# Reading a line's length from its stress

Three confined metal lines carry current at 330 °C. They differ only in length, and nobody has written the lengths on the plot. The curves come from a one-dimensional electromigration model with cobalt-like parameters, both ends blocked to atoms and no stress at the start. We want the distance between those blocked ends.

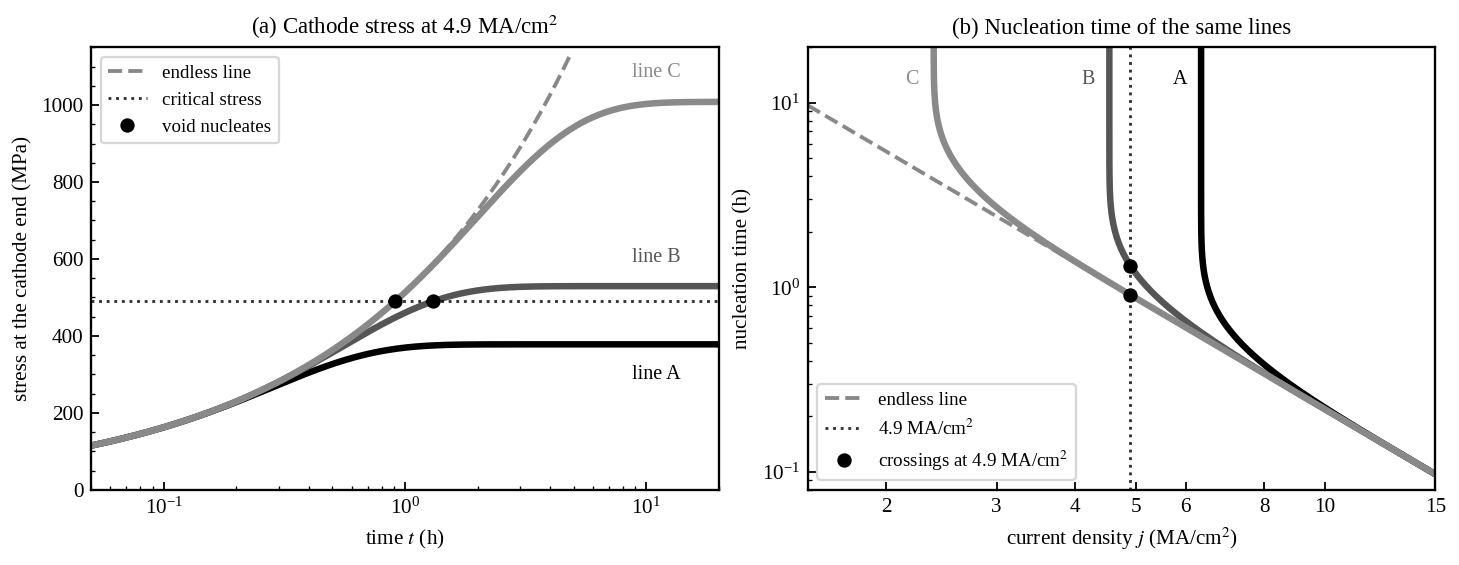

Start on the left of panel (a). All three curves run together, so there is no length to be found there: the cathode hasn't yet felt the far end. Now follow line A to the right. It flattens below the critical stress, so no void forms to relieve it. B and C do cross that level; beyond their dots, the curves show the model continued without a void.

On A's plateau, the electron wind is balanced by a uniform stress gradient, here $G = 252$ MPa/µm. Blocked ends conserve atoms, so the stress averages to zero along the line, and the cathode sits at $\sigma = GL/2$, with $L$ the length. Line A levels off near 380 MPa:

$$L_A = \frac{2 \times 380}{252} \approx 3.0\ \text{µm}$$

Panel (b) gives us B. Each curve turns into a vertical wall at the current density $j$ whose plateau only just reaches the critical stress. Since $G$ is proportional to $j$, the product $jL$ is the same at every wall. A's wall stands near 6.3 MA/cm², which makes that product about 19 µm·MA/cm². Divide by the position of B's wall. You should find a little over 4 µm.

Now suppose you had only nucleation times, measured at the dotted vertical line. Find the dot for C. It lies on the dashed line, the one for an endless conductor. That time tells you C is long, but hardly how long: a line of 120 µm would give practically the same value.

So where would you measure C? Between its wall, near 2.4 MA/cm², and about 3, where its curve has lifted clear of the dashes. There the nucleation time carries the length. The price is a longer wait, and below the wall you would wait forever.

Time and hardware: the calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
